# Carrier temperature after a femtosecond pulse with one- and two-photon absorption

A laser pulse whose photon energy $h\nu$ exceeds the band gap $E_g$ of a semiconductor can create an electron–hole pair from one photon or from two. The two routes hand the pair different energies. Collisions among the carriers turn this mixture into a distribution with a single temperature, the carrier temperature $T_e$. To find $T_e$ we count the pairs and the energy that the pulse leaves in a unit volume, subtract the energy stored across the gap, and equate the remainder to the kinetic energy of a thermal gas.

## 1. Premises and conventions

We consider a small volume at one point of the solid. Densities are per unit volume, $k$ is Boltzmann's constant, $h$ is Planck's constant and $\hbar=h/2\pi$.

**P1. Light.** Every photon is assigned the energy $h\nu$, with $h\nu>E_g$. The intensity $I(t)$ is the cycle-averaged power per unit area inside the solid at the point considered, so reflection at the surface has already been deducted. It is a prescribed function of time.

**P2. Absorption.** Along the direction of travel $z$, with time measured in the frame of the moving pulse, the intensity falls as

$$\frac{\partial I}{\partial z}=-\alpha I-\beta I^2 . \tag{1}$$

The coefficients $\alpha$ and $\beta$ are positive and do not change during the pulse. The first term describes events that remove one photon and create one pair. The second describes events that remove two photons and create one pair. Carriers already present absorb no light. By this convention $\beta$ is defined through the loss of intensity and has the unit of length per power.

**P3. Bands.** Before the pulse there are no conduction electrons and no holes. Both bands are three-dimensional and parabolic, with density-of-states masses $m_c$ and $m_v$. The gap stays fixed, and the energy of the carriers is the sum of their single-particle band energies.

**P4. Isolation.** From the start of the pulse until the temperature is read, the carriers exchange no energy with the lattice and do not leave the volume. There is no recombination and no impact ionisation.

**P5. Thermalisation.** By the time the temperature is read, electron–electron, hole–hole and electron–hole collisions have brought the carriers to the state of largest entropy allowed by their numbers and their total energy.

**P6. Nondegeneracy.** In that state the occupation of each level is small enough for the Fermi–Dirac distribution to be replaced by its Boltzmann limit.

Premises P4 and P5 together give the meaning of "thermalised before phonon emission": the carriers have shared their energy among themselves and have passed none of it to the lattice. Section 7 turns P6 into a numerical condition, and Section 8 relaxes parts of P2 and P4.

## 2. Counting energy and pairs

A slab of thickness $dz$ removes the power $-(\partial I/\partial z)\,dz$ from each unit area of the beam. By Eq. (1), the power absorbed per unit volume is therefore

$$p=\alpha I+\beta I^2 . \tag{2}$$

To turn a power into a rate of pair creation, divide it by the energy spent on one pair. That energy is $h\nu$ for the first term and $2h\nu$ for the second, so the generation rate is

$$G=\frac{\alpha I}{h\nu}+\frac{\beta I^2}{2h\nu}
=\frac{I}{h\nu}\left(\alpha+\frac{\beta I}{2}\right). \tag{3}$$

The two-photon term thus enters the energy count with weight 1 and the pair count with weight $1/2$. A watt absorbed in two-photon events makes half as many pairs as a watt absorbed in one-photon events, and each of those pairs receives twice the energy.

By P3 the counts start from zero, and by P4 nothing is lost from them. The absorbed energy density $w$ and the pair density $n$ after the pulse are then the time integrals of Eqs. (2) and (3):

$$w=\alpha\int I\,dt+\beta\int I^2\,dt ,\qquad
n=\frac{\alpha}{h\nu}\int I\,dt+\frac{\beta}{2h\nu}\int I^2\,dt .$$

Both contain the same two integrals over the pulse. We name them through the fluence $\Phi$ and an effective intensity $I_{\rm eff}$:

$$\Phi=\int I\,dt ,\qquad I_{\rm eff}=\frac{\int I^2\,dt}{\int I\,dt}. \tag{4}$$

Since $\int I^2\,dt=\Phi I_{\rm eff}$, the counts become

$$w=\Phi\,(\alpha+\beta I_{\rm eff}),\qquad
n=\frac{\Phi}{h\nu}\left(\alpha+\frac{\beta I_{\rm eff}}{2}\right). \tag{5}$$

Each event creates one electron and one hole, so $n$ is both the electron density and the hole density.

### The effective intensity of a pulse

Equation (4) makes $I_{\rm eff}$ the average of the intensity, weighted by the energy that arrives at each intensity. For a flat-top pulse of height $I$ and duration $\tau$, the integrals are $I\tau$ and $I^2\tau$, which gives $I_{\rm eff}=I$.

For a Gaussian pulse of peak $I_0$ and full width at half maximum $\tau$,

$$I(t)=I_0\exp\!\left(-\frac{4\ln 2\;t^2}{\tau^2}\right).$$

We use $\int_{-\infty}^{\infty}e^{-at^2}dt=\sqrt{\pi/a}$. Squaring the intensity doubles $a$, so

$$\Phi=I_0\tau\sqrt{\frac{\pi}{4\ln 2}},\qquad
\int I^2\,dt=I_0^2\,\tau\sqrt{\frac{\pi}{8\ln 2}} .$$

The ratio of the second integral to the first is

$$I_{\rm eff}=\frac{I_0}{\sqrt2}=\sqrt{\frac{2\ln 2}{\pi}}\;\frac{\Phi}{\tau}. \tag{6}$$

## 3. The kinetic energy left for the carriers

Let $E_c$ and $E_v$ be the band edges, with $E_c-E_v=E_g$. We measure the kinetic energy $\varepsilon_c$ of an electron upward from $E_c$, and the kinetic energy $\varepsilon_v$ of a hole downward from $E_v$. Creating a pair moves an electron from the level $E_v-\varepsilon_v$ to the level $E_c+\varepsilon_c$, which costs

$$(E_c+\varepsilon_c)-(E_v-\varepsilon_v)=E_g+\varepsilon_c+\varepsilon_v .$$

Summing over all pairs in a unit volume gives $w=nE_g+u$, where $u$ is the kinetic energy density of electrons and holes together. We divide by $n$ and insert Eq. (5). The fluence cancels:

$$\frac{u}{n}=\frac{w}{n}-E_g
=h\nu\,\frac{\alpha+\beta I_{\rm eff}}{\alpha+\beta I_{\rm eff}/2}-E_g . \tag{7}$$

A collision between two carriers moves energy from one to the other and leaves the sum unchanged. By P4 it also leaves the number of carriers in each band unchanged. Collisions therefore conserve $n$ and $u$. Because $\alpha$ and $\beta$ do not depend on which levels are occupied, Eq. (7) holds whether the collisions take place during the pulse or after it.

## 4. The thermalised state

### Density of states

With two spin states for each wavevector, the number of states per unit volume inside a sphere of radius $q$ in wavevector space is

$$2\cdot\frac{4\pi q^3/3}{(2\pi)^3}=\frac{q^3}{3\pi^2}.$$

Label the bands by $b=c$ for electrons and $b=v$ for holes. A parabolic band has $q=\sqrt{2m_b\varepsilon}/\hbar$. Substituting this and differentiating with respect to $\varepsilon$ gives the density of states

$$g_b(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_b}{\hbar^2}\right)^{3/2}\varepsilon^{1/2}. \tag{8}$$

Several equivalent valleys, or an ellipsoid in place of the sphere, multiply the count of states by a constant. By convention that constant is included in $m_b$.

### Why electrons and holes share one temperature

Let $f_b(\varepsilon)$ be the probability that a level holds a carrier. The densities and the entropy per unit volume of the two Fermi gases are

$$n_b=\int_0^\infty g_b f_b\,d\varepsilon ,\qquad
u=\sum_b\int_0^\infty \varepsilon\,g_b f_b\,d\varepsilon ,$$

$$S=-k\sum_b\int_0^\infty g_b\left[f_b\ln f_b+(1-f_b)\ln(1-f_b)\right]d\varepsilon .$$

By P5 we maximise $S$ under three constraints: $n_c=n$, $n_v=n$, and the value of $u$ in Eq. (7). There are two number constraints because no carrier changes band. There is one energy constraint because electron–hole collisions pass energy between the bands.

With Lagrange multipliers $\eta_c$, $\eta_v$ and $\gamma$, we require $S/k+\eta_c n_c+\eta_v n_v-\gamma u$ to be stationary against a change of $f_b$ at each energy. This gives

$$\ln\frac{1-f_b}{f_b}+\eta_b-\gamma\varepsilon=0 .$$

The entropy per level, in units of $k$, has the second derivative $-1/[f_b(1-f_b)]$, which is negative. The constraints are linear in $f_b$, so the stationary point is the maximum.

At that maximum, a change of $u$ at fixed carrier numbers changes the entropy by $dS=k\gamma\,du$. The thermodynamic definition of temperature, $1/T=\partial S/\partial u$, then identifies $\gamma=1/kT$. Solving for the occupation gives the Fermi–Dirac distribution

$$f_b(\varepsilon)=\frac{1}{e^{\varepsilon/kT-\eta_b}+1}. \tag{9}$$

Each band has its own reduced quasi-Fermi level $\eta_b$, measured from its edge into the band in units of $kT$. The single energy constraint has produced a single temperature for both bands.

### Mean kinetic energy

Under P6 the exponential in Eq. (9) is much larger than 1, and $f_b=e^{\eta_b}e^{-\varepsilon/kT}$. We write $T_e$ for the temperature in this limit. With $s=\varepsilon/kT_e$, the two integrals needed are

$$\int_0^\infty s^{1/2}e^{-s}ds=\frac{\sqrt\pi}{2},\qquad
\int_0^\infty s^{3/2}e^{-s}ds=\frac{3\sqrt\pi}{4}.$$

The first, with Eq. (8), gives the density in terms of the effective density of states $N_b$:

$$n=N_b(T_e)\,e^{\eta_b},\qquad
N_b(T)=2\left(\frac{m_b kT}{2\pi\hbar^2}\right)^{3/2}. \tag{10}$$

The kinetic energy density $u_b$ of one band has the same prefactor as $n$ and one more power of $\varepsilon$ under the integral. In the ratio, the mass and the factor $e^{\eta_b}$ cancel:

$$\frac{u_b}{n}=kT_e\,\frac{3\sqrt\pi/4}{\sqrt\pi/2}=\frac32\,kT_e .$$

A pair consists of one electron and one hole, so its mean kinetic energy is

$$\frac{u}{n}=\frac32\,kT_e+\frac32\,kT_e=3kT_e . \tag{11}$$

Electrons and holes end with equal shares of $u$, whatever their masses and however the energy was divided between them at creation.

## 5. The carrier temperature

Equations (7) and (11) express the same conserved quantity. Equating them gives, under P1 to P6,

$$\boxed{\,3kT_e=h\nu\,\frac{\alpha+\beta I_{\rm eff}}{\alpha+\beta I_{\rm eff}/2}-E_g\,} \tag{12}$$

For pairs made at a constant intensity $I$, put $I_{\rm eff}=I$. For a Gaussian pulse, put $I_{\rm eff}=I_0/\sqrt2$. The formula is local: it gives the temperature at the point where the intensity is $I(t)$.

## 6. What the result implies

### One control parameter

Dividing the numerator and denominator of the fraction in Eq. (12) by $\alpha$ shows that the pulse and the absorption coefficients enter through one pure number,

$$x=\frac{\beta I_{\rm eff}}{\alpha}.$$

By Eq. (5), two-photon events supply the fraction $x/(1+x)$ of the absorbed energy. Their fraction of the pairs is

$$y=\frac{x/2}{1+x/2}=\frac{x}{2+x}. \tag{13}$$

The fraction in Eq. (12) equals $(1+x)/(1+x/2)=1+y$, so that $3kT_e=(1+y)h\nu-E_g$. We can write this as a weighted mean:

$$T_e=(1-y)\,T_1+y\,T_2 ,\qquad
T_1=\frac{h\nu-E_g}{3k},\qquad
T_2=\frac{2h\nu-E_g}{3k}. \tag{14}$$

Here $T_1$ is the temperature that the one-photon pairs would reach by themselves, and $T_2$ is that of the two-photon pairs. The weights are the shares of the pair number.

### Limits and crossover

As $x\to0$, the share $y$ tends to 0 and $3kT_e\to h\nu-E_g$. As $x\to\infty$, it tends to 1 and $3kT_e\to2h\nu-E_g$. Between these limits

$$\frac{dT_e}{dx}=\frac{h\nu}{3k}\,\frac{2}{(2+x)^2}>0 ,$$

so the temperature rises steadily from $T_1$ towards $T_2$. The span $T_2-T_1=h\nu/3k$ does not depend on the gap. 

The two channels absorb equal energy at $x=1$. There $y=1/3$, and the temperature has covered one third of the span. They create equal numbers of pairs at $x=2$, where the temperature is midway between $T_1$ and $T_2$.

The carrier temperature $T_e$ of Eq. (12) is plotted against $x$ on a logarithmic axis, with $h\nu$ = 1.55 eV and $E_g$ = 1.12 eV held at the values of the silicon model in Section 9. It climbs in one smooth step from $T_1$ = 1660 K to $T_2$ = 7660 K and is steepest on this axis at the midpoint $x=2$. The pulse of Section 9, with $x$ = 0.664, lies on the lower half of the step, at $T_e$ = 3160 K.

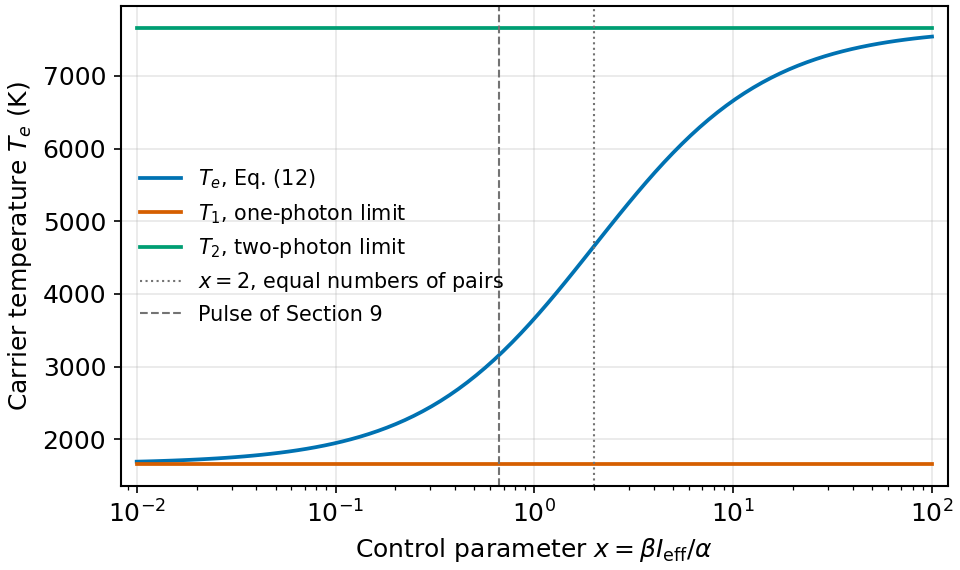

To reach a chosen temperature between the limits, solve Eq. (14) for $y$ and Eq. (13) for $x=2y/(1-y)$. The required effective intensity is

$$I_{\rm eff}=\frac{2\alpha}{\beta}\,\frac{T_e-T_1}{T_2-T_e}.$$

### Sensitivity to the pulse

The response to a fractional change of intensity is $x\,dT_e/dx$:

$$\frac{dT_e}{d\ln I_{\rm eff}}=\frac{h\nu}{3k}\,\frac{2x}{(2+x)^2}\le\frac{h\nu}{12k}. \tag{15}$$

The bound follows from $(2+x)^2-8x=(2-x)^2\ge0$ and is reached at $x=2$.

For Gaussian pulses, Eq. (6) makes $x$ proportional to $\Phi/\tau$. Shortening the pulse at fixed fluence therefore raises the temperature. Scaling fluence and duration by a common factor leaves the temperature unchanged and, by Eq. (5), multiplies the pair density by that factor.

## 7. The condition for nondegeneracy

In the Boltzmann limit the largest occupation is at the band edge. By Eq. (10) it equals

$$d_b=\frac{n}{N_b(T_e)},$$

so P6 requires $d_c\ll1$ and $d_v\ll1$. To find the temperature shift caused by a finite $d_b$, we keep Eq. (9) and define the Fermi–Dirac integrals

$$\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{s^j\,ds}{e^{s-\eta}+1},$$

where $\Gamma$ is the gamma function. The density integral of Section 4 becomes $N_b\mathcal F_{1/2}(\eta_b)$, and the energy integral becomes $\tfrac32kT\,N_b\mathcal F_{3/2}(\eta_b)$. Equation (7) did not use P6, so $u/n$ still equals $3kT_e$ with $T_e$ given by Eq. (12). The temperature $T$ of the Fermi gases then solves

$$n=N_b(T)\,\mathcal F_{1/2}(\eta_b),\qquad
\frac{T}{2}\sum_b\frac{\mathcal F_{3/2}(\eta_b)}{\mathcal F_{1/2}(\eta_b)}=T_e . \tag{16}$$

For $\zeta=e^{\eta}<1$, the occupation is the geometric series $\zeta e^{-s}-\zeta^2e^{-2s}+\dots$. Integrating term by term gives $\mathcal F_j=\zeta-\zeta^2/2^{j+1}+\dots$, and hence

$$\frac{\mathcal F_{3/2}}{\mathcal F_{1/2}}
=1+\left(\frac{1}{2^{3/2}}-\frac{1}{2^{5/2}}\right)\zeta+\dots
=1+\frac{\zeta}{2^{5/2}}+\dots$$

To first order, $\zeta$ in band $b$ equals $d_b$; evaluating $N_b$ at $T_e$ in place of $T$ changes the result in second order. Inserting the ratio in Eq. (16) and solving for $T$ gives the first-order shift

$$\Delta T_{\rm deg}=T-T_e=-\,\frac{d_c+d_v}{2^{7/2}}\,T_e . \tag{17}$$

At a given energy per pair, the onset of degeneracy lowers the temperature.

## 8. Energy exchanged at a fixed number of pairs

Suppose that a further process gives the carriers the energy density $\Delta w$ without changing $n$. It adds to $u$, and under P6 Eq. (11) gives the shift

$$\Delta T=\frac{\Delta w}{3nk}. \tag{18}$$

### Phonons that assist the absorption

Take the photon momentum as zero, and take the direct gap to be the least energy of a transition at fixed wavevector. An event that absorbs less than the direct gap must then change the wavevector of the electron. We let one phonon, emitted or absorbed, supply the difference. Premise P4 sets the energy of this phonon to zero.

If instead that energy can be as large as $\hbar\Omega$, each pair gains or loses at most $\hbar\Omega$. Then $|\Delta w|\le n\hbar\Omega$, and Eq. (18) gives

$$|\Delta T_{\rm ph}|\le\frac{\hbar\Omega}{3k}. \tag{19}$$

### Absorption by carriers already present

Relax P2 by giving each pair a constant absorption cross-section $\sigma$, with the local intensity $I(t)$ still prescribed. Let $\tilde n(t)=\int_{-\infty}^{t}G\,dt'$ be the density created up to time $t$. The extra energy absorbed is $\Delta w=\sigma\int\tilde n(t)I(t)\,dt$.

For a pulse symmetric about $t=0$, the rate $G$ is even in time. The pairs made before $-t$ are then as many as those made after $t$, so $\tilde n(t)+\tilde n(-t)=n$. Averaging the integral with its time-reversed copy gives

$$\Delta w=\frac{\sigma}{2}\int\left[\tilde n(t)+\tilde n(-t)\right]I(t)\,dt=\frac{\sigma n\Phi}{2}.$$

The pair density cancels in Eq. (18), leaving

$$\Delta T_{\rm fc}=\frac{\sigma\Phi}{6k}. \tag{20}$$

Each of these two shifts is a small fraction of $T_e$ when, respectively, $\hbar\Omega\ll3kT_e$ and $\sigma\Phi\ll6kT_e$.

## 9. Numerical illustration: silicon at 800 nm

We apply the result just inside the surface of a model of silicon struck by one Gaussian pulse. The model obeys P1 to P6 and combines compiled values with the assumed parameters marked in the table. The densities and temperatures that follow are those of this model.

| Quantity | Value | Status |
|---|---|---|
| Wavelength $\lambda$ | 800 nm | given |
| Duration $\tau$ | 20 fs | given |
| Fluence $\Phi$ inside the solid | 10 mJ/cm² | given |
| Band gap $E_g$ | 1.12 eV | compiled (Wing 2021) |
| Direct gap | 3.35 eV | compiled (Tiago 2004) |
| Transverse optical phonon wavenumber $\tilde\nu$ | 517 cm⁻¹ | compiled (Ioffe Institute) |
| One-photon coefficient $\alpha$ | 1000 cm⁻¹ | assumed |
| Two-photon coefficient $\beta$ | 2 cm/GW | assumed |
| Masses $m_c=m_v$, in free-electron masses | 1 | assumed |
| Cross-section $\sigma$, for Eq. (20) | 5 × 10⁻¹⁸ cm² | assumed |

**Limits.** With $c$ the speed of light, the photon energy is $h\nu=hc/\lambda$ = 1.55 eV. A one-photon pair has a kinetic energy of 0.430 eV, and a two-photon pair has 1.98 eV. Equation (14) gives $T_1$ = 1660 K and $T_2$ = 7660 K. The temperature is midway between them at an effective intensity of $2\alpha/\beta$ = 1000 GW/cm².

**Pulse.** By Eq. (6), the peak intensity is 470 GW/cm² and the effective intensity is 332 GW/cm². Hence $\beta I_{\rm eff}$ = 664 cm⁻¹ and $x$ = 0.664. Two-photon events supply 39.9 % of the absorbed energy and 24.9 % of the pairs.

**Counts.** Equation (5) gives an absorbed energy density of 16.6 J/cm³ and a pair density of 5.36 × 10¹⁹ cm⁻³. The mean energy per pair is 1.94 eV, of which 0.816 eV is kinetic.

**Temperature.** Equation (12) gives $kT_e$ = 0.272 eV, or

**$T_e$ = 3160 K.**

By Eq. (15), the slope at this working point is 1120 K per unit change of $\ln I_{\rm eff}$. Spreading the same fluence over 200 fs, with the premises kept, reduces $x$ to 0.0664 and the temperature to 1860 K.

**Degeneracy.** For the 20 fs pulse, Eq. (10) gives $N_c=N_v$ = 8.57 × 10²⁰ cm⁻³ at $T_e$, so $d_c=d_v$ = 0.0626. By Eq. (17), degeneracy lowers the temperature by 35 K, which is 1.1 % of $T_e$. Solving Eq. (16) numerically gives a lowering of 35 K.

**Assisting phonons.** Two photons carry 3.10 eV, which is below the compiled direct gap. In the picture of Section 8, both channels therefore need a phonon. We assume that its energy is at most that of the compiled optical phonon, $\hbar\Omega=hc\tilde\nu$ = 64.1 meV. Equation (19) then limits the shift to 248 K in either direction.

**Free-carrier absorption.** Admitting the assumed cross-section raises the temperature by 604 K according to Eq. (20), or 19 % of $T_e$. For this model and pulse, it is the largest of the three corrections to the value of 3160 K given by Eq. (12).